## Sphere contact in Hume-Rothery phases: a two-wave model

### Premises and the general condition

Consider a cubic crystal with cube edge $a$, $N$ atoms per cube and $Z$ valence electrons per atom (the ratio $e/a$ of alloy theory; the symbol $a$ alone means the cube edge). The electrons are independent, carry spin 1/2 and fill the lowest states at zero temperature. Reciprocal lattice vectors include the factor $2\pi$, so that

$$|\mathbf G|=\frac{2\pi}{a}\sqrt S,\qquad S=h^2+k^2+l^2 .$$

For free electrons, the density $NZ/a^3$ fixes the Fermi wavevector through $k_F^3=3\pi^2NZ/a^3$. The Fermi sphere touches the plane that bisects $\mathbf G$ when $2k_F=|\mathbf G|$, or $k_F=\pi\sqrt S/a$. Equating the two expressions for $k_F^3$ gives the contact ratio

$$Z_0=\frac{\pi}{3}\,\frac{S^{3/2}}{N}.$$

The cube edge has cancelled. For Cu–Zn with zinc fraction $x$, assume that each copper atom supplies one electron and each zinc atom two. Then $Z=1+x$, and contact occurs at $x_0=Z_0-1$.

| Structure and planes | $N$ | $S$ | $Z_0$ | $x_0$ |
|---|---|---|---|---|
| fcc ($\alpha$), {111} | 4 | 3 | 1.36 | 0.360 |
| bcc ($\beta$), {110} | 2 | 2 | 1.48 | 0.481 |
| $\gamma$-brass type, {330} and {411} | 52 | 18 | 1.54 | 0.538 |

In the last row the two families share one value of $S$, since $3^2+3^2+0=4^2+1+1$, and the sphere touches both at once.

The first two rows have a geometrical check. Each has one atom per primitive cell, and its planes belong to the shortest nonzero $\mathbf G$. Spheres of radius $|\mathbf G|/2$ around all reciprocal lattice points therefore just touch. A primitive reciprocal cell holds two electrons per atom, so $Z_0$ is twice the packing fraction of these spheres. For fcc the reciprocal lattice is bcc, with packing fraction $\pi\sqrt3/8$. This gives $Z_0=\pi\sqrt3/4$, in agreement with the formula.

### The smallest model with a gap

The condition $2k_F=|\mathbf G|$ refers to a sphere, whereas a lattice potential opens a gap at the plane and deforms the sphere. The smallest model that contains both the plane and the gap couples plane waves in pairs.

Choose one vector $\mathbf G$ and let $k_z$ be the wavevector component along it. A wave with $0<k_z<|\mathbf G|/2$ is coupled to the wave at $\mathbf k-\mathbf G$, and a wave with $-|\mathbf G|/2<k_z<0$ to the wave at $\mathbf k+\mathbf G$. The coupling is a real constant $V\neq0$. All other couplings are zero. Apart from boundary planes of zero volume, each wave with $|k_z|<|\mathbf G|$ belongs to one pair, and waves with $|k_z|>|\mathbf G|$ stay free. The model thus keeps one pair of opposite planes, and its Hamiltonian splits into $2\times2$ blocks.

Measure wavevectors in units of $|\mathbf G|/2$ and energies in units of

$$E_0=\frac{\hbar^2}{2m}\left(\frac{|\mathbf G|}{2}\right)^2=\frac{\hbar^2\pi^2S}{2ma^2},\qquad v=\frac{|V|}{E_0},\qquad 0<v<1 ,$$

where $m$ is the free-electron mass. Let $p=1-|k_z|$ be the distance from the nearer plane, with $0\le p\le1$, and let $\rho$ be the wavevector component parallel to the plane. The two waves of a pair have $k_z$ components of magnitude $1-p$ and $1+p$. Their block is

$$\rho^2\,\mathbb 1+\begin{pmatrix}(1-p)^2&V/E_0\\V/E_0&(1+p)^2\end{pmatrix}.$$

The mean of the diagonal entries of the matrix is $1+p^2$ and half their difference is $2p$. The levels are therefore

$$\varepsilon_\pm=\rho^2+1+p^2\pm\sqrt{4p^2+v^2}.$$

At the centre of the plane, $p=\rho=0$, they are $1\pm v$. The gap there is $2|V|$.

### First contact

Let $\mu$ be the Fermi energy in units of $E_0$. On the plane the lower level is $1-v+\rho^2$, which is smallest at the centre. The Fermi surface therefore first reaches the plane at $\mu=1-v$. The states then occupied satisfy

$$\rho^2<\sqrt{4p^2+v^2}-v-p^2 .$$

The right-hand side is positive for $0<p^2<4-2v$. Since $v<1$, this range covers $0<p\le1$, so every value of $p$ contributes a disc of area $\pi\rho^2$. The upper levels start at $1+v$ and the uncoupled waves at 4, so both are empty. With a factor 2 for the two signs of $k_z$, the occupied volume is

$$\Omega=2\pi\int_0^1\left(\sqrt{4p^2+v^2}-v-p^2\right)dp .$$

To convert volume to electrons, multiply by the spin factor 2, the density of wavevectors $a^3/(2\pi)^3$ per cube and the unit volume $(\pi\sqrt S/a)^3$:

$$NZ=\frac{S^{3/2}}{4}\,\Omega .$$

The integral is elementary. The ratio at first contact is

$$Z_1=Z_0f(v),\qquad f(v)=\frac34\sqrt{4+v^2}+\frac{3v^2}{8}\,\operatorname{arsinh}\frac2v-\frac{3v}{2}-\frac12 .$$

As $v\to0$, $f\to1$ and $Z_1\to Z_0$. The two-wave model thus reproduces the sphere-contact ratio in the limit of vanishing coupling. For small $v$ the leading change is $f\simeq1-\tfrac32v$. It comes from the lowering of the contact energy from 1 to $1-v$, because a free sphere of that energy holds the fraction $(1-v)^{3/2}$ of the electrons.

### Entry into the upper band

For $1-v\le\mu\le1+v$, the lower level is available at every $p$, and the upper level is still empty. Raising $\mu$ by $d\mu$ enlarges each disc by $\pi\,d\mu$, so $d\Omega=2\pi\,d\mu$. Across the gap of width $2v$ the volume grows by $4\pi v$. In units of the free contact volume $4\pi/3$ this is $3v$. The upper band therefore begins to fill at

$$Z_2=Z_0\,[f(v)+3v].$$

The sphere-contact ratio lies between the two thresholds:

$$Z_1<Z_0<Z_2,\qquad 0<v<1 .$$

The left inequality follows from $\sqrt{4p^2+v^2}-v<2p$ for $p>0$, which makes the integrand smaller than its value at $v=0$. For the right one, note that the coupling lowers the lower level of each pair below $(1-p)^2+\rho^2$. At $\mu=1-v$ the occupied region therefore contains the free sphere of that energy, and $f>(1-v)^{3/2}$. By Bernoulli's inequality $(1-v)^{3/2}\ge1-\tfrac32v$, so $f+3v>1$.

The single condition $2k_F=|\mathbf G|$ has thus split into two events: the lower band touches the plane below $Z_0$, and the upper band opens above it. Both thresholds tend to $Z_0$ as $v\to0$.

The two thresholds fan out from the sphere-contact value as the coupling grows, and the upper one moves away from it faster than the lower one. Plotted are $Z_1/Z_0$ and $Z_2/Z_0$ against $v$; since $S$ and $N$ enter only through $Z_0$, the curves hold for every structure in the first table. Between them the lower band touches the plane while the upper band is still empty.

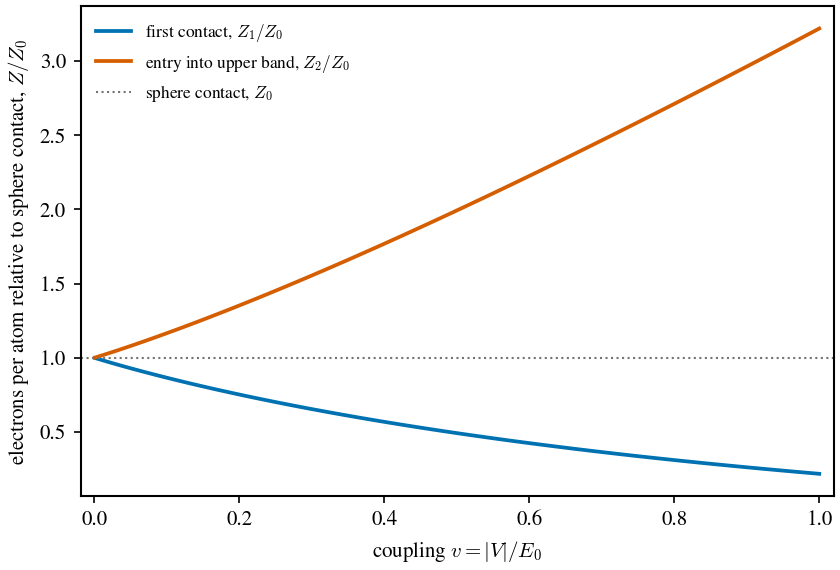

### Numbers for an fcc model of $\alpha$ Cu–Zn

Take $N=4$, $S=3$, an assumed cube edge $a=$ 0.37 nm and the assumed couplings in the table. The energy unit is $E_0=$ 8.24 eV. The coupling acts at one pair of {111} planes, so the thresholds are those of the model.

| $\lvert V\rvert$ (eV) | $v$ | $Z_1$ | $Z_0$ | $Z_2$ |
|---|---|---|---|---|
| 0.1 | 0.0121 | 1.336 | 1.360 | 1.386 |
| 0.2 | 0.0243 | 1.313 | 1.360 | 1.412 |
| 0.4 | 0.0485 | 1.267 | 1.360 | 1.465 |

With the assumed valences, the last row puts first contact at a zinc fraction of 0.267 and entry into the upper band at 0.465. The free-electron value 0.360 lies between them.

### Shape of the Fermi surface and density of states

At $v=0$ the surface at contact is $\rho^2=2p-p^2$, a sphere tangent to the plane. At finite $v$, expansion of the square root for $p\ll v$ gives

$$\rho\simeq p\,\sqrt{\frac2v-1}.$$

The surface meets the plane in the tip of a cone. For $|V|=$ 0.4 eV the angle between the cone's side and its axis along $\mathbf G$ is 81.0°.

The density of states shows the same event. For $0\le\mu\le1-v$, the lower level at $\rho=0$ lies below $\mu$ when $p$ exceeds a value $p_\mu$. Solving $1+p^2-\sqrt{4p^2+v^2}=\mu$ for the root in $0\le p\le1$ yields

$$p_\mu^2=1+\mu-\sqrt{4\mu+v^2}.$$

Each disc grows at the rate $\pi$ per unit $\mu$, so

$$\frac{dZ}{d\mu}=\frac{\pi}{2}\,\frac{S^{3/2}}{N}\,L(\mu),\qquad L(\mu)=1-\sqrt{1+\mu-\sqrt{4\mu+v^2}} .$$

For $v=0$ this reduces to the free-electron form $L=\sqrt\mu$. At contact $L=1$, and it keeps this value up to $\mu=1+v$. Just below contact, with $\delta=1-v-\mu$,

$$L\simeq1-\sqrt{\frac{v\,\delta}{2-v}} .$$

The density of states thus rises to contact with infinite slope and then turns flat. At $\mu=1-v$ it exceeds the free-electron value at the same energy by the factor $1/\sqrt{1-v}$, which is 1.03 for $|V|=$ 0.4 eV.

### Comparison with the general statement

The general formula contains the structure through $S^{3/2}/N$. The two-wave model has the same factor at every $v$ in its range, and the coupling enters through $f(v)$ and $3v$ alone:

$$Z_1=\frac{\pi}{3}\frac{S^{3/2}}{N}f(v),\qquad Z_2=\frac{\pi}{3}\frac{S^{3/2}}{N}\,[f(v)+3v].$$

In the limit $v\to0$, every plane with the same $S$ gives the same condition, because all these planes lie at the distance $|\mathbf G|/2$ from the origin. One pair of planes therefore suffices to obtain the sphere-contact ratio of the whole family.